\section*{The Brillouin function: Bernoulli series and Langevin limit}

\paragraph{Conventions.} The quantum number $J$ is one of $\frac12,1,\frac32,\dots$, and
\begin{equation}
a=\frac{2J+1}{2J},\qquad c=\frac{1}{2J},\qquad a-c=1 .
\end{equation}
Flux density is written $\mathcal B>0$. Bernoulli numbers $b_n$ are defined by $t/(e^t-1)=\sum_{n\ge0} b_n t^n/n!$, so $b_2=\frac16$ and $b_4=-\frac1{30}$. The Langevin function is $L(x)=\coth x-1/x$ with $L(0)=0$. The variable $x$ is real unless it is called complex.

\subsection*{Beside the level sum: why half-integer $J$ needs no separate case}

\textbf{Problem 1.} An ion in thermal equilibrium at temperature $T$ has the levels $E_m=g\mu_B\mathcal B m$, $m=-J,-J+1,\dots,J$, and the moment $-g\mu_B m$ along the field. Find its mean moment, and reduce the result for $J=\frac12$.

\textbf{Solution.} Put $x=g\mu_B J\mathcal B/(k_BT)$. Replacing $m$ by $-m$ maps the set of levels onto itself, so
\begin{equation}
Z=\sum_{m=-J}^{J}e^{mx/J}.
\end{equation}
Multiply each term by $2\sinh(x/2J)$:
\begin{equation}
2\sinh\frac{x}{2J}\;e^{mx/J}=e^{(m+1/2)x/J}-e^{(m-1/2)x/J}.
\end{equation}
The sum telescopes because $m$ rises in steps of one, whether $J$ is integer or half-integer. The end terms leave $2\sinh(ax)$, hence $Z=\sinh(ax)/\sinh(cx)$ for $x\neq0$. After the relabelling the mean moment is $g\mu_B\langle m\rangle=g\mu_BJ\,\mathrm d\ln Z/\mathrm dx$, that is,
\begin{equation}
\langle\mu\rangle=g\mu_BJ\,B_J(x),\qquad B_J(x)=a\coth(ax)-c\coth(cx).
\label{brillouin}
\end{equation}
The sum $Z$ is even and smooth in $x$, so $B_J(0)=0$. A second derivative gives $B_J'(x)=(\langle m^2\rangle-\langle m\rangle^2)/J^2>0$.

For $J=\frac12$ one has $a=2$ and $c=1$, and
\begin{equation}
B_{1/2}(x)=\frac{\cosh^2x+\sinh^2x}{\sinh x\cosh x}-\frac{\cosh x}{\sinh x}=\tanh x .
\end{equation}

\subsection*{Beside the two poles at $x=0$: they cancel before any expansion}

\textbf{Problem 2.} Write $B_J$ through $L$, and represent $L$ by an integral that is regular at $x=0$.

\textbf{Solution.} Since $a/(ax)=c/(cx)=1/x$, subtracting $1/x$ from both terms of (\ref{brillouin}) gives
\begin{equation}
B_J(x)=a\,L(ax)-c\,L(cx).
\label{split}
\end{equation}
For $L$, start from
\begin{equation}
I(x)=4\int_0^\infty\frac{\sin(2xt)}{e^{2\pi t}-1}\,\mathrm dt ,\qquad
\frac{1}{e^{2\pi t}-1}=\sum_{k=1}^{\infty}e^{-2\pi kt}.
\end{equation}
The bound $|\sin(2xt)|\le2|x|t$ makes the sum of the absolute integrals at most $\sum_k 2|x|/(2\pi k)^2$, which is finite. Fubini's theorem then permits termwise integration:
\begin{equation}
I(x)=4\sum_{k=1}^\infty\frac{2x}{4\pi^2k^2+4x^2}=\sum_{k=1}^\infty\frac{2x}{x^2+\pi^2k^2}=L(x).
\label{integral}
\end{equation}
The last equality is the Mittag-Leffler expansion of $\coth x$.

\subsection*{Beside the Bernoulli numbers: they enter as moments}

\textbf{Problem 3.} Expand $B_J$ in powers of $x$ and give the first two terms.

\textbf{Solution.} Expand the sine in $I(x)$. All terms in the following moment are positive, so sum and integral may be exchanged:
\begin{equation}
\int_0^\infty\frac{t^{2n-1}}{e^{2\pi t}-1}\,\mathrm dt=\sum_{k=1}^\infty\frac{\Gamma(2n)}{(2\pi k)^{2n}}=\frac{\Gamma(2n)\,\zeta(2n)}{(2\pi)^{2n}} .
\end{equation}
Termwise integration of the sine series needs a finite integral of $\sinh(2|x|t)/(e^{2\pi t}-1)$. This integrand tends to $|x|/\pi$ at $t=0$ and decays as $e^{-2(\pi-|x|)t}$ for $0<|x|<\pi$. Under that condition the factor $\Gamma(2n)=(2n-1)!$ cancels the factorial of the sine series, and
\begin{equation}
L(x)=2\sum_{n=1}^\infty(-1)^{n-1}\zeta(2n)\frac{x^{2n-1}}{\pi^{2n}}
=\sum_{n=1}^\infty\frac{2^{2n}b_{2n}}{(2n)!}x^{2n-1}.
\end{equation}
The second form uses Euler's formula $\zeta(2n)=(-1)^{n-1}(2\pi)^{2n}b_{2n}/[2(2n)!]$. Insertion in (\ref{split}) gives
\begin{equation}
B_J(x)=\sum_{n=1}^\infty\frac{b_{2n}}{(2n)!}\,\frac{(2J+1)^{2n}-1}{J^{2n}}\,x^{2n-1}.
\label{series}
\end{equation}
For $n=1$ the numerator is $(2J+1)^2-1=4J(J+1)$. For $n=2$ it is $4J(J+1)\,[(2J+1)^2+1]=8J(J+1)(2J^2+2J+1)$. Therefore
\begin{equation}
B_J(x)=\frac{J+1}{3J}\,x-\frac{(J+1)(2J^2+2J+1)}{90J^3}\,x^3+\dots
\label{cubic}
\end{equation}

\subsection*{Beside the radius: a smooth real curve with a finite disc}

\textbf{Problem 4.} Find the radius of convergence of (\ref{series}).

\textbf{Solution.} Let $x$ be complex. The function $L(z)$ is analytic for $|z|<\pi$ and has a simple pole of residue 1 at $z=i\pi$. As $c<a$, both terms of (\ref{split}) are analytic for $|x|<\pi/a$. At $x=i\pi/a$ the first term has a pole of residue $a/a=1$. The second term has the argument $cx=i\pi/(2J+1)$ there, whose modulus is below $\pi$, so it cannot cancel the pole. The radius is
\begin{equation}
\rho_J=\frac{\pi}{a}=\frac{2\pi J}{2J+1}.
\label{radius}
\end{equation}
The obstruction lies on the imaginary axis, while $B_J$ stays smooth for every real $x$.

\subsection*{Beside ``$J\to\infty$'': what is held fixed, and the rate}

\textbf{Problem 5.} Hold $x>0$ fixed. Find the limit of $B_J(x)$ and its leading correction.

\textbf{Solution.} From (\ref{split}),
\begin{equation}
2J\,[B_J(x)-L(x)]=\frac{a\,L(ax)-L(x)}{1/(2J)}-L(cx).
\end{equation}
Because $a=1+1/(2J)$, the fraction is the difference quotient of $s\mapsto sL(sx)$ at $s=1$. The last term vanishes in the limit by continuity of $L$ at zero. Thus
\begin{equation}
\lim_{J\to\infty}2J\,[B_J(x)-L(x)]=L(x)+xL'(x)=\coth x-\frac{x}{\sinh^2x}.
\label{rate}
\end{equation}
So $B_J(x)\to L(x)$. The right side is positive, since $\sinh x\cosh x=\frac12\sinh2x>x$; at fixed $x$ the limit is approached from above once $J$ is large enough.

\subsection*{Beside the saturation laws: exponential at fixed $J$, $1/x$ for $L$}

\textbf{Problem 6.} Compare $1-B_J$ with $1-L$ at large $x$, and join the two laws.

\textbf{Solution.} Insert $\coth z=1+2/(e^{2z}-1)$ and $a-c=1$:
\begin{equation}
1-B_J(x)=\frac{1/J}{e^{x/J}-1}-\frac{(2J+1)/J}{e^{(2J+1)x/J}-1},
\label{deficit}
\end{equation}
\begin{equation}
1-L(x)=\frac1x-\frac{2}{e^{2x}-1}.
\label{deficitL}
\end{equation}
For $x\to\infty$ at fixed $J$, the first gives $1-B_J\sim J^{-1}e^{-x/J}$, and the second gives $1-L\sim1/x$. To join them, hold $s=x/J>0$ fixed while $J\to\infty$. The second term of (\ref{deficit}), multiplied by $J$, then vanishes, and
\begin{equation}
J\,[1-B_J(sJ)]\to\frac{1}{e^{s}-1}.
\end{equation}
For small $s$ the right side behaves as $1/s$, which is the law $1/x$. For large $s$ it behaves as $e^{-s}$, which is the exponential law. The change between them is set by $x$ of order $J$.

The curves for finite $J$ bend down away from the Langevin curve, and the larger $J$ is, the larger the $x$ at which they do so. Plotted on logarithmic axes are the shortfalls $1-B_J(x)$ for $J=\frac72$, 10 and 30, together with $1-L(x)$, whose straight part at large $x$ is the law $1/x$.

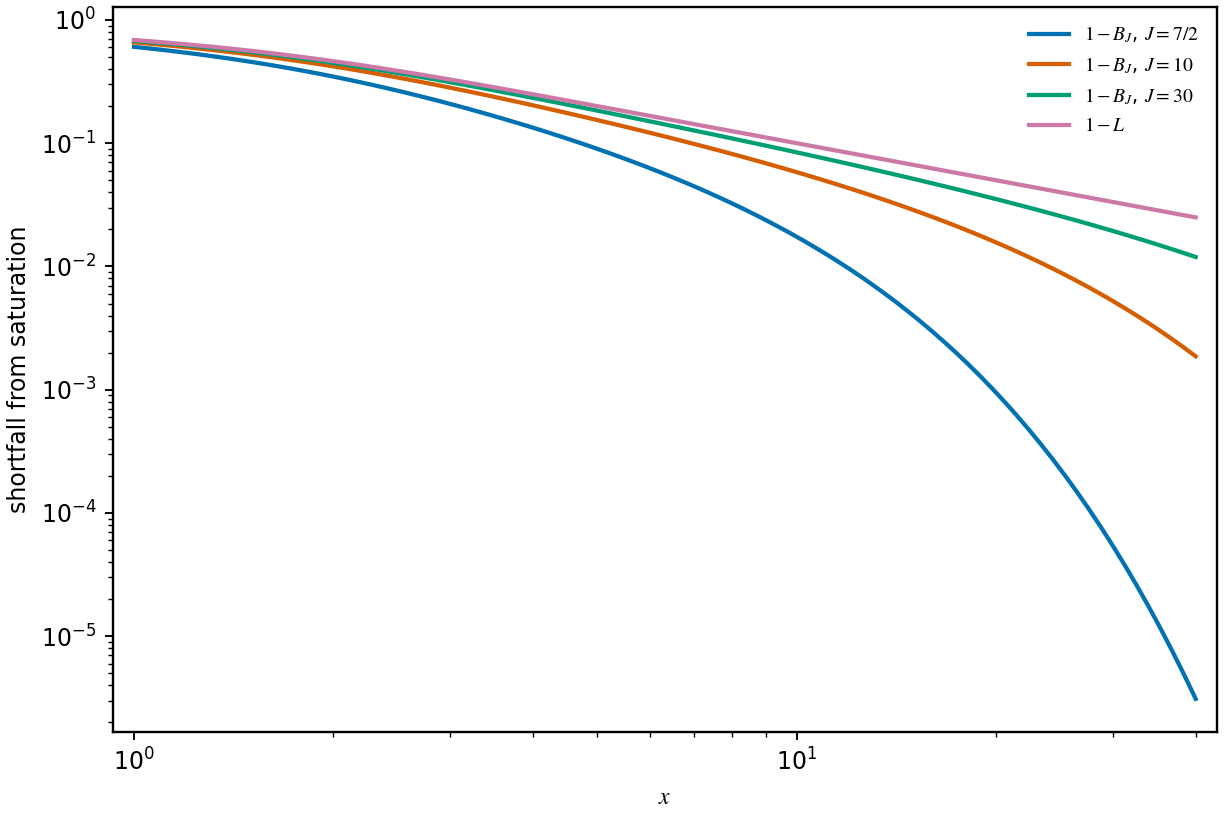

\subsection*{Beside the numbers: Gd$^{3+}$ in a model gate oxide}

\textbf{Problem 7.} A model gate oxide holds independent Gd$^{3+}$ ions with $J=\frac72$ at 1.3 K. Their $g$ factor is assumed to be 2, and their levels are assumed to have no splitting at zero field. Find the field up to which (\ref{series}) converges, the mean moment at 0.2 T, 1 T and 5 T, and the field at which the moment falls short of saturation by the fraction 0.01. Compare with $L$ at the same $x$.

\textbf{Solution.} The definition of $x$ gives $x/\mathcal B=g\mu_BJ/(k_BT)$, which equals 3.62 per tesla. The radius (\ref{radius}) is 2.75, reached at 0.760 T. Equation (\ref{brillouin}) gives:

\begin{center}
\begin{tabular}{ccccc}
$\mathcal B$ (T) & $x$ & $B_{7/2}(x)$ & $L(x)$ & $\langle\mu\rangle/\mu_B$\\
\hline
0.2 & 0.723 & 0.297 & 0.233 & 2.08\\
1 & 3.62 & 0.843 & 0.725 & 5.90\\
5 & 18.1 & 0.998 & 0.945 & 6.99
\end{tabular}
\end{center}

At 0.2 T the argument lies inside the disc, and the two terms of (\ref{cubic}) give 0.2957 against the closed value 0.2965. At 1 T and 5 T it lies outside, so the series diverges and the closed form supplies the moment.

At 5 T the shortfall from saturation is 0.164 percent for $B_{7/2}$ and 5.53 percent for $L$. To find the field for a prescribed shortfall $q$, set (\ref{deficit}) and (\ref{deficitL}) equal to $q$. Each equation has one positive root for $0<q<1$: $B_J'>0$ by Problem 1, and $L'(x)=1/x^2-1/\sinh^2x>0$ because $\sinh x>x$ for $x>0$. The subtracted terms are positive, so the roots lie below the bounds
\begin{equation}
x_B=J\ln\left(1+\frac{1}{Jq}\right),\qquad x_L=\frac1q .
\end{equation}
For $q=$ 0.01 the numerical roots are $x=$ 11.9 for $B_{7/2}$ and $x=$ 100 for $L$. They correspond to 3.28 T and 27.6 T. In this model the finite number of levels thus lowers the field needed for the same fractional saturation by a factor of 8.44.